# Why do the screw eigenvalues along Γ–Z in rutile not return to themselves after one Brillouin-zone period?

**Question.** I am labelling the bands of rutile TiO₂ along Γ–Z by the eigenvalue of the $4_2$ screw. If I follow a label continuously from $k$ to $k+2\pi/c$, I arrive at an equivalent wave vector but at a different eigenvalue. How do the labels permute for a general $n_p$ screw, and how many bands does this tie together? I would like to see two independent derivations, and what each one assumes.

---

**Answer.** The label $m$ turns into $m-p$ modulo $n$. The labels fall into $g=\gcd(n,p)$ cycles, each of length $n/g$, and the number of bands in an isolated set along the line is a multiple of $n/g$. For $4_2$ the cycles are $0\leftrightarrow2$ and $1\leftrightarrow3$.

## Setup and conventions

The screw $S$ rotates by $2\pi/n$ counterclockwise about $z$ and advances by $pc/n$, with $1\le p\le n-1$. The origin lies on the screw axis. $T$ is the translation by $c$ along $z$. Operators act on functions by $(S\psi)(\mathbf r)=\psi(S^{-1}\mathbf r)$, so a Bloch function with wave vector $(0,0,k)$ obeys

$$T\psi=e^{-ikc}\psi .$$

The premises common to both derivations are:

- The one-particle Hamiltonian $H$ commutes with all lattice translations and with $S$. Spin is left out until the last section but one.
- Every lattice vector has a $z$ component that is an integer multiple of $c$. Then $G=2\pi/c$ along $z$ is a reciprocal lattice vector. A primitive tetragonal lattice, such as that of rutile, satisfies this.
- An *isolated set* consists of $N$ bands, $N$ finite, separated from all other bands by a gap at each $k$ on the line.

On the line, translations perpendicular to $z$ act as 1. Since $n$ screws make a full turn and an advance of $pc$,

$$S^n=T^p .$$

An eigenvalue $\lambda$ of $S$ therefore satisfies $\lambda^n=e^{-ikcp}$, which gives

$$\lambda_m(k)=e^{-ikcp/n}\,e^{2\pi i m/n},\qquad m\in\{0,\dots,n-1\}. \tag{1}$$

These are the small irreps of the group generated by $S$ and the translations. What remains is how they connect.

## Derivation 1: follow the cell-periodic functions

**Step 1: a label that stays constant.** Write $\psi=e^{ikz}u$ with $u$ lattice-periodic. Applying the screw gives

$$S\,(e^{ikz}u)=e^{ik(z-pc/n)}\,S_0u=e^{-ikcp/n}\,e^{ikz}\,S_0u ,$$

where $S_0$ is the action of the screw on periodic functions. Because $T$ acts as 1 on them, $S_0^n=1$, and the eigenvalues of $S_0$ are $e^{2\pi i m/n}$. This $m$ is the one in (1). The operator $S_0$ does not depend on $k$, and it commutes with $H(k)=e^{-ikz}He^{ikz}$.

Let $P(k)$ project on the periodic functions of the isolated set, and let $\Pi_m$ project on the eigenspace of $S_0$ with label $m$. The number of bands with label $m$ is

$$N_m(k)=\operatorname{Tr}\,[P(k)\,\Pi_m].$$

It is an integer and continuous in $k$, hence constant along the line.

**Step 2: the same state seen from the next zone.** A Bloch function at $k$ is also a Bloch function at $k+G$:

$$\psi=e^{ikz}u=e^{i(k+G)z}\,\big(e^{-iGz}u\big).$$

Its new periodic part has the screw label given by

$$S_0\big(e^{-iGz}u\big)=e^{-iG(z-pc/n)}\,S_0u=e^{2\pi i p/n}\,e^{2\pi i m/n}\,\big(e^{-iGz}u\big).$$

So the state labelled $m$ at $k$ is labelled $m+p$ at $k+G$. Read in the other direction, a band followed with constant $m$ from $k$ to $k+G$ arrives at the state that was labelled $m-p$ at $k$. With $\nu$ counting the energies upwards within one label,

$$E_{m,\nu}(k+G)=E_{m-p,\nu}(k). \tag{2}$$

Formula (1) says the same: $\lambda_m(k+G)=e^{-2\pi i p/n}\lambda_m(k)=\lambda_{m-p}(k)$.

**Step 3: cycle length.** After $s$ periods the label has moved by $-sp$. It is back when $n$ divides $sp$, that is, when $n/g$ divides $s\,(p/g)$. Since $n/g$ and $p/g$ have no common factor, this requires $n/g$ to divide $s$. Each cycle thus has length $n/g$. There are $g$ cycles, distinguished by $m$ modulo $g$.

**Step 4: band count.** The isolated set is the same set of states at $k$ and at $k+G$. Step 2 gives $N_{m+p}(k+G)=N_m(k)$, and Step 1 removes the $k$ dependence, so $N_{m+p}=N_m$. All labels in one cycle occur equally often:

$$N=\frac ng\sum_{l=0}^{g-1}N_l . \tag{3}$$

## Derivation 2: unfold the line with the helical group

This route does not compare $k$ with $k+G$. It finds the shape of the set of all irreps from the structure of the group generated by $S$ and $T$.

**Step 1: better generators.** The group is abelian. The element $S^xT^y$ advances by $(px+ny)\,c/n$. By Bézout's theorem there are integers $a,b$ with

$$ap+bn=g ,$$

and the shortest nonzero advance is $gc/n$. Define

$$W=S^aT^b,\qquad R=S^{n/g}\,T^{-p/g}.$$

$W$ has this shortest advance. $R$ has no advance; it is a pure rotation by $2\pi/g$, with $R^g=S^nT^{-p}=1$. The old generators follow from the new ones:

$$W^{p/g}R^{b}=S^{(ap+bn)/g}=S,\qquad W^{n/g}R^{-a}=T^{(ap+bn)/g}=T .$$

If $W^uR^v=1$, the advance forces $u=0$, and then $g$ divides $v$. The group is therefore $\mathbb Z\times\mathbb Z_g$.

**Step 2: the irreps form $g$ circles.** An irrep is fixed by two independent choices,

$$W\to e^{-i\theta},\qquad R\to e^{2\pi i l/g},$$

with $\theta$ on a circle and $l\in\{0,\dots,g-1\}$. No continuous path joins different $l$. The wave vector follows from $T=W^{n/g}R^{-a}$:

$$kc=\frac{n\theta+2\pi a l}{g}\pmod{2\pi}. \tag{4}$$

When $\theta$ runs once around its circle, $kc$ advances by $2\pi n/g$. Each circle covers the Brillouin-zone period $n/g$ times.

**Step 3: recover the permutation.** Solving (4) for $\theta$ at given $k$ and $l$ gives $n/g$ points,

$$\theta_j=\frac gn\Big(kc+2\pi j-\frac{2\pi a l}{g}\Big),\qquad j=0,\dots,\frac ng-1 .$$

Insert them into $S=W^{p/g}R^b$:

$$S\to e^{-i\theta_jp/g}\,e^{2\pi i b l/g}
=e^{-ikcp/n}\,e^{-2\pi i pj/n}\,e^{2\pi i l(ap+bn)/(ng)}
=e^{-ikcp/n}\,e^{2\pi i(l-pj)/n}.$$

This is (1) with $m=l-pj$ modulo $n$. One more period along the circle raises $j$ by 1 and changes $m$ to $m-p$, as before.

**Step 4: band count.** Set $\kappa=n\theta/(gc)$ and write a state of irrep $(\theta,l)$ as $\psi=e^{i\kappa z}v$. The factor $e^{i\kappa z}$ supplies the phase $e^{-i\theta}$ under $W$, so $v$ is invariant under $W$ and has the eigenvalue $e^{2\pi i l/g}$ of $R$. The space of such functions $v$ does not depend on $\theta$. On it, the projector on the isolated set varies continuously with $\theta$, so its rank $r_l$ is constant on circle $l$. Each $k$ lies below $n/g$ points of that circle, hence

$$N=\frac ng\sum_{l=0}^{g-1}r_l ,$$

which is (3) with $r_l=N_l$.

**The smallest set is attained.** Place one orbital with a fixed $R$ label $l$ at each point of a chain with spacing $gc/n$, and let $H=-t\,(W+W^{-1})$ with $t>0$. The energy is $-2t\cos\theta$, with one state per irrep on circle $l$. This model has $n/g$ bands in all, so the divisor $n/g$ in (3) cannot be raised on the stated premises.

## Numbers for rutile

The compiled lattice constant is $c=$ 2.95889 Å at 295 K (Burdett 1987). The period $2\pi/c$ is 2.12 Å⁻¹, Γ–Z is half of it, 1.06 Å⁻¹, and the $4_2$ screw advances by $c/2=$ 1.48 Å.

Take $k=$ 0.5 Å⁻¹, which lies between Γ and Z. The phases of $\lambda_m$, in degrees and modulo a full turn, are:

| $m$ | phase at $k$ | phase followed to $k+2\pi/c$ | label of that eigenvalue at $k$ |
|---|---|---|---|
| 0 | -42.4 | -222.4 | 2 |
| 1 | 47.6 | -132.4 | 3 |
| 2 | 137.6 | -42.4 | 0 |
| 3 | 227.6 | 47.6 | 1 |

For a band picture, use the chain model with $n=4$, $p=2$, $l=0$. Here $a=1$, $b=0$ and $W=S$. There are two sites per cell, and in the Bloch basis without phases inside the cell

$$H(k)=-t\begin{pmatrix}0&1+e^{-ikc}\\1+e^{ikc}&0\end{pmatrix},\qquad E_0=-2t\cos\frac{kc}2,\quad E_2=+2t\cos\frac{kc}2 .$$

With an assumed hopping $t=$ 0.5 eV, the model energies at the chosen $k$ are $E_0=$ −0.739 eV and $E_2=$ 0.739 eV. They meet at Z, where $kc=\pi$. Following $E_0$ for one period leads onto $E_2$; a second period closes the loop.

The plot below shows both model energies over two periods $2\pi/c$, with the hopping fixed at $t=$ 0.5 eV; Z lies at $kc/2\pi=1/2$. Each curve passes straight through the crossing at Z, reaches after one period the energy at which the other began, and returns to its own starting energy after two.

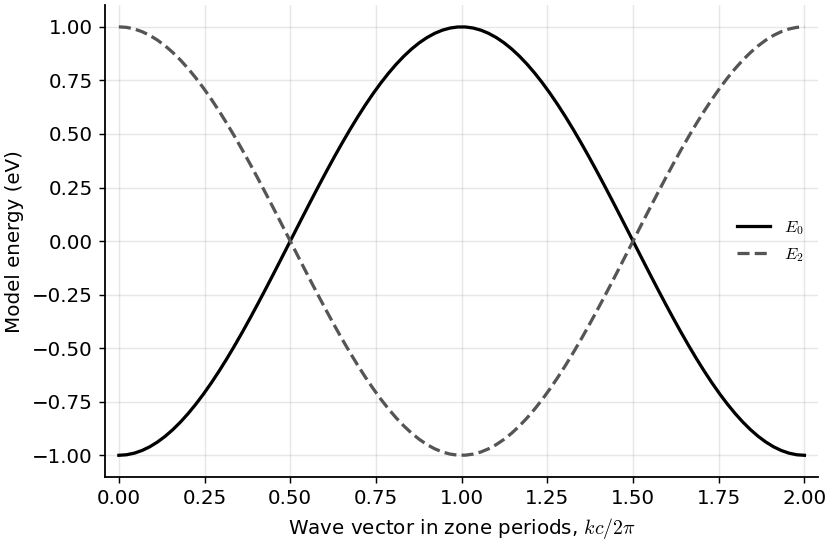

The meeting at Z also follows without the model. For a real spinless $H$, complex conjugation takes $(k,m)$ to $(-k,-m)$, so $E_{0,\nu}$ and $E_{2,\nu}$ are even in $k$. Equation (2) at $k=-\pi/c$ then gives

$$E_{0,\nu}(\pi/c)=E_{2,\nu}(-\pi/c)=E_{2,\nu}(\pi/c).$$

## Mirrors and spin in rutile

Rutile has space group $P4_2/mnm$, and the point group of the line is $C_{4v}$. Its small irreps are $e^{-ik\tau_z}\,\Gamma(\rho)$ for an operation with point part $\rho$ and translation part $\boldsymbol\tau$, where $\Gamma$ is an irrep of $C_{4v}$. This is a representation because each $\rho$ leaves $k$ fixed.

Going from $k$ to $k+2\pi/c$ multiplies the characters by $e^{-2\pi i\tau_z/c}$. The quarter turns and the mirrors normal to the $a$ and $b$ axes have $\tau_z=c/2$ and receive a factor $-1$. The identity, the half turn and the diagonal mirrors have $\tau_z=0$ and receive $+1$. These factors are the characters of $B_2$, if $B_2$ denotes the irrep that is even under the diagonal mirrors. Therefore

$$A_1\leftrightarrow B_2,\qquad A_2\leftrightarrow B_1,\qquad E\to E .$$

The irrep $E$ contains the screw labels 1 and 3. They swap inside it, so $E$ by itself returns after one period. The cycle length $n/g$ thus refers to the screw eigenvalues; an irrep of the larger group can hold a whole cycle. An isolated spinless set has $N=2\,(N_{A_1}+N_{A_2}+N_E)$ bands, where $N_\Gamma$ counts how often $\Gamma$ occurs.

For spin-½ states a full turn gives $-1$, so $S^n=-T^p$. The operator $S'=e^{i\pi/n}S$ satisfies $S'^n=T^p$, and both derivations apply to $S'$. In terms of $S$, formula (1) holds with half-integer $m$, and the shift is again $m\to m-p$.

The double group of $C_{4v}$ has two spinor irreps, both two-dimensional. One has $m=\pm\tfrac12$ and quarter-turn character $\sqrt2$; the other has $m=\pm\tfrac32$ and character $-\sqrt2$. The factor $-1$ exchanges them. They occur equally often in an isolated set, so with spin-orbit coupling the number of bands in such a set along Γ–Z is a multiple of 4.

## What each route assumes

Both routes use the common premises listed at the start. The permutation of labels needs the group relations alone; the band count also needs the gap that defines the isolated set.

- **Derivation 1** assumes that $P(k)$ is continuous in $k$ on the lattice-periodic functions. It also uses the fact that $k$ and $k+G$ describe the same Bloch states. The cycle length comes from arithmetic modulo $n$.
- **Derivation 2** assumes that the projector on the isolated set is continuous in $\theta$ on the functions invariant under $W$ with fixed $R$ label. It uses Bézout's theorem and the fact that $S$ and $T$ generate an abelian group on the line. The cycle length comes from the number of times a circle of irreps covers the Brillouin-zone period.

Time reversal enters neither derivation. It was used for the meeting point at Z, and the mirrors were used for the irreps of the full rutile line group.